# Strongest pinning in a metal–insulator–semiconductor contact: the neglected space charge

## 1. Conventions and the result

Layer order: metal, insulator of thickness $t$, residual gap $g$, n-type semiconductor.

- $q>0$ is the elementary charge. Barriers, work functions and affinities are energies.
- $\varepsilon_i=\kappa_i\varepsilon_0$ is the absolute permittivity of the insulator. The residual gap has permittivity $\varepsilon_0$.
- $\phi_M$: metal work function. $\chi$: electron affinity of the semiconductor. $\phi_B$: conduction-band edge at the semiconductor surface minus Fermi level.
- $D(t)=D_0e^{-t/b}$: gap states per area and energy, constant in energy, placed in a sheet at the semiconductor surface. The sheet is neutral when $\phi_B=\phi_N$.
- The contact is in equilibrium. $\chi$, $\phi_N$, $g$ and $b$ do not depend on $\phi_M$ or $t$.
- Pinning index: $S=d\phi_B/d\phi_M$ at fixed $t$. A smaller $S$ means stronger pinning.

The insulator and the gap act as capacitors in series. Their inverse capacitance per area is

$$A(t)=\frac{t}{\varepsilon_i}+\frac{g}{\varepsilon_0}=\frac{t+\kappa_i g}{\varepsilon_i}.$$

If the gap states hold all the charge on the semiconductor side,

$$S_0(t)=\frac{1}{1+q^2D_0e^{-t/b}A(t)} .$$

The product in the denominator has the derivative

$$\frac{d}{dt}\left(q^2DA\right)=\frac{q^2D}{\varepsilon_i}\left(1-\frac{t+\kappa_i g}{b}\right).$$

It changes from positive to negative at

$$t_0=b-\kappa_i g .$$

Hence:

- If $b>\kappa_i g$, $S_0$ is smallest at $t_0$.
- If $b\le\kappa_i g$, $S_0$ rises from $t=0$.

The assumption examined here is the one about charge: **the space charge of the semiconductor is left out**.

## 2. Where the assumption enters

Let $Q$ be the charge per area on the semiconductor side. The metal carries $-Q$. A positive $Q$ raises the electric potential at the semiconductor and lowers the electron energy there by $qAQ$. Alignment of the Fermi levels then gives

$$\phi_M-\chi-\phi_B=qA(t)\,Q .$$

Two charges contribute to $Q$.

**Gap states.** If $\phi_B>\phi_N$, the Fermi level lies below the neutral position and the sheet is positive:

$$Q_{gs}=qD(\phi_B-\phi_N).$$

**Depletion layer.** Take fully ionised donors of density $N_d$, an abrupt depletion edge, and a film thicker than the depletion width $w$. Let $\xi$ be the conduction-band edge minus the Fermi level in the neutral bulk, with $\phi_B>\xi$. Integrating the field over the layer gives

$$\phi_B-\xi=\frac{q^2N_dw^2}{2\varepsilon_s},\qquad Q_{sc}=qN_dw=\sqrt{2\varepsilon_sN_d(\phi_B-\xi)} .$$

The result of section 1 sets $Q=Q_{gs}$. The index is a derivative, so what it drops is the response of $Q_{sc}$ to the barrier. This response is a capacitance per area:

$$C=q\frac{dQ_{sc}}{d\phi_B}=\frac{\varepsilon_s}{w},\qquad w=\sqrt{\frac{2\varepsilon_s(\phi_B-\xi)}{q^2N_d}} .$$

Differentiating the alignment condition with both charges gives

$$\frac1S=1+A(t)\left[q^2D(t)+C\right].$$

The gap-state capacitance $q^2D$ decays with $t$. The term $C$ carries no factor $e^{-t/b}$, and this difference moves the minimum.

## 3. The first correction

### Position

Write $t=t_0+\delta$. Then $t+\kappa_i g=b+\delta$. Setting the derivative of $A(q^2D+C)$ to zero gives

$$\frac{\delta}{b}=\frac{C+(b+\delta)\,dC/dt}{q^2D(t_0+\delta)} .$$

No expansion has been made yet. $C$ depends on $t$ through $\phi_B$, so $dC/dt$ must be examined.

Expand in $\sqrt{N_d}$ at fixed $\xi$.

1. $C$ is of first order.
2. Without space charge, the alignment condition is linear in $\phi_B$ and gives
$$\phi_{B0}(t)=\phi_N+S_0(t)\,(\phi_M-\chi-\phi_N).$$
3. $S_0$ is stationary at $t_0$, so $d\phi_{B0}/dt=0$ there.
4. Near the shifted minimum, $d\phi_B/dt$ is therefore of first order.
5. $dC/d\phi_B$ is also of first order. The product $dC/dt$ is of second order and drops out.

The first correction is

$$\boxed{\;\delta_1=b\,\frac{C_0}{q^2D(t_0)}=b\,\frac{C_0}{q^2D_0}\,e^{\,1-\kappa_i g/b}\;}$$

Here $C_0$ is $C$ evaluated at $\phi_{B0}(t_0)$, with $\phi_{B0}(t_0)>\xi$.

The shift is the decay length times the ratio of two capacitances, space charge over gap states. It is positive: the strongest pinning moves to a thicker insulator.

### Depth

At $t_0$ the inverse capacitance is $A=b/\varepsilon_i$. Moving by $\delta_1$ changes $S_0$ in second order, because $S_0$ is stationary. To first order,

$$S_{\min}=S_0(t_0)-S_0(t_0)^2\,\frac{bC_0}{\varepsilon_i}.$$

The space charge lowers the minimum.

## 4. Closed form for the depletion model

The first correction can be tested against the full depletion model. Define

$$a=q^2DA,\qquad k=qA\sqrt{2\varepsilon_sN_d},\qquad y=\sqrt{\phi_B-\xi},$$
$$U=\phi_M-\chi-\xi,\qquad n=\phi_N-\xi .$$

The alignment condition becomes a quadratic equation:

$$(1+a)y^2+ky=U+an .$$

For $U+an>0$ it has one positive root. Since $\phi_B=\xi+y^2$, differentiating $y^2$ with respect to $U$ gives

$$S=\frac{1}{1+a}\left[1-\frac{k}{\sqrt{k^2+4(1+a)(U+an)}}\right].$$

Two consequences follow.

- $S$ now depends on $\phi_M$ through $U$. In the result of section 1 it does not.
- At $t_0$, $a$ is stationary while $k$ grows with $t$. The fraction in the bracket grows with $k$ at fixed $a$, so $S$ is still falling at $t_0$. This sign does not rely on a small $N_d$.

## 5. Size for cobalt, hexagonal boron nitride and MoS₂

The $c$ axis of MoS₂ is taken normal to the contact. Compiled values:

- Co work function, polycrystalline: 5 eV (Tran 2019).
- MoS₂ static dielectric constant parallel to $c$: 6.28 (Pike 2018).

The work function is used without an added interface dipole. All other parameters are assumed, including those of the boron nitride layer. The results belong to this model stack.

| Quantity | Value | Status |
|---|---|---|
| $\kappa_i$ | 3 | assumed |
| $g$ | 0.05 nm | assumed |
| $b$ | 0.5 nm | assumed |
| $D_0$ | 10¹⁴ cm⁻² eV⁻¹ | assumed |
| $\chi$ | 4.2 eV | assumed |
| $\phi_N$ | 0.3 eV | assumed |
| effective density of states $N_c$ | 2 × 10¹⁹ cm⁻³ | assumed |
| temperature $T$ | 300 K | given |

Boltzmann statistics fix the bulk Fermi level: $\xi=k_BT\ln(N_c/N_d)$.

**Without space charge.** The minimum lies at $t_0=$ 0.350 nm, with $S_0(t_0)=$ 0.400. The barrier there is $\phi_{B0}=$ 0.500 eV. The gap-state capacitance is $q^2D(t_0)=$ 0.0796 F/m².

**With space charge.** Three assumed donor densities are compared. The column "full" comes from the minimum of the closed form in section 4.

| $N_d$ (cm⁻³) | $w$ (nm) | $C_0/q^2D(t_0)$ | $\delta_1$ (nm) | full $\delta$ (nm) | full $S_{\min}$ |
|---|---|---|---|---|---|
| 10¹⁶ | 145 | 0.00481 | 0.00241 | 0.00243 | 0.399 |
| 10¹⁷ | 50.2 | 0.0139 | 0.00696 | 0.00716 | 0.397 |
| 10¹⁸ | 17.1 | 0.0408 | 0.0204 | 0.0223 | 0.390 |

At the highest of these densities:

- The first correction is 5.83 % of $t_0$, less than a tenth.
- The full shift is 1.09 times the first correction. The excess comes from the higher orders in $\sqrt{N_d}$.
- The first-order depth formula gives $S_{\min}=$ 0.391. The full value is 0.390.
- The depletion width equals 13.9 lattice constants $c$ of MoS₂, with $c=$ 12.294 Å (arXiv:1605.07067). The film has to be thicker than this for the formula to apply.

**Fewer gap states.** Lower $D_0$ to an assumed 10¹³ cm⁻² eV⁻¹ and keep the highest donor density. $t_0$ does not change, because it does not contain $D_0$. The first correction becomes 0.164 nm, or 46.7 % of $t_0$. The position of the minimum is thus insensitive to $D_0$ only while $q^2D(t_0)$ is large compared with $C_0$.

## 6. What happens to the word "smallest"

Without space charge, $S_0\to1$ for a thick insulator, because the gap states vanish faster than $A$ grows. With space charge the limit is different. As $t\to\infty$, $a\to0$ and $k\to\infty$. For $U>0$,

$$S\to1-\frac{k}{\sqrt{k^2+4U}}\to0 .$$

The barrier loses its dependence on $\phi_M$ because the potential drop moves into the insulator. Gap states play no part in this limit.

In the model stack at the highest donor density, $S$ follows this course:

1. It falls to 0.390 at $t=$ 0.372 nm.
2. It rises to a maximum of 0.700 at $t=$ 2.63 nm.
3. It falls again and returns to the value of the first minimum at $t=$ 8.08 nm.

At the last thickness the band bending $\phi_B-\xi$ is 0.175 eV, more than five times $k_BT=$ 0.0259 eV.

The thickness $t_0+\delta$ is therefore a local minimum. Beyond the return thickness $S$ takes lower values, so "strongest pinning" refers to the gap-state dip.

The return of $S$ to the value of its first minimum is plotted for the model stack of section 5 with $N_d=$ 10¹⁸ cm⁻³ and $D_0=$ 10¹⁴ cm⁻² eV⁻¹, next to $S_0$ for the same stack without space charge. The two curves nearly coincide in the dip. For thicker insulators $S_0$ approaches 1, while $S$ passes its maximum and crosses the level of the dip again at $t=$ 8.08 nm.

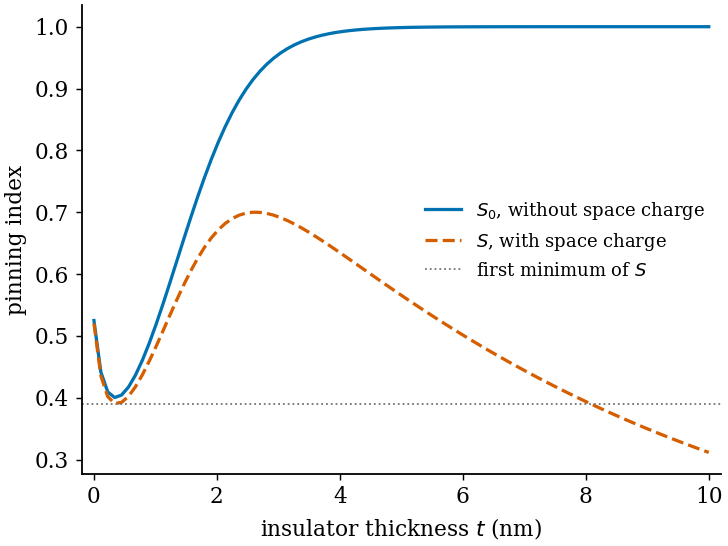

## 7. The borderline case

Let $b=\kappa_i g$, so that $t_0=0$. The result of section 1 says that $S$ rises from $t=0$. With space charge, $S$ still falls at $t_0$ (section 4), so it first falls from $t=0$. To first order the minimum sits at

$$\delta_1=b\,\frac{C_0}{q^2D_0}.$$

If $\kappa_i g$ exceeds $b$ slightly, $t_0$ is negative, and the minimum lies at $t_0+\delta_1$. To first order, a dip at positive thickness survives while

$$\kappa_i g-b<\delta_1 .$$

The condition $b>\kappa_i g$ is thereby relaxed by the same length that shifts the minimum.

## 8. Problems

**Problem 1.** Keep the parameters of section 5 with the highest donor density and the original $D_0$, but choose $g=b/\kappa_i$. Find the thickness of the dip to first order.

*Solution.* Now $t_0=0$ and $D(t_0)=D_0$.

- The gap is $g=$ 0.167 nm.
- $S_0(0)=1/(1+q^2D_0b/\varepsilon_i)=$ 0.249.
- $\phi_{B0}(0)=$ 0.425 eV.
- $C_0=$ 0.00358 F/m².
- $\delta_1=$ 0.0112 nm.

**Problem 2.** Replace the space charge by a capacitance $C$ that does not depend on $t$. For which $C$ does a dip exist at all?

*Solution.* With $dC/dt=0$, the condition of section 3 reads

$$\frac{\delta}{b}\,e^{-\delta/b}=r,\qquad r=\frac{C}{q^2D(t_0)} .$$

The left side is largest at $\delta=b$, where it equals $1/e$.

- For $0<r<1/e$ there are two solutions. The smaller one is the minimum of $S$, the larger one a maximum.
- For $r=1/e$ they merge into an inflection with zero slope.
- For $r>1/e$ there is no stationary point, and $S$ falls throughout.

The minimum is at $\delta=-b\,W(-r)$, where $W$ is the principal branch of the Lambert function. Its expansion is

$$\frac{\delta}{b}=r+r^2+\dots$$

The first term is the correction of section 3. For the highest donor density in section 5, freezing $C$ at $C_0$ gives $\delta=$ 0.0213 nm, between the first correction and the full shift.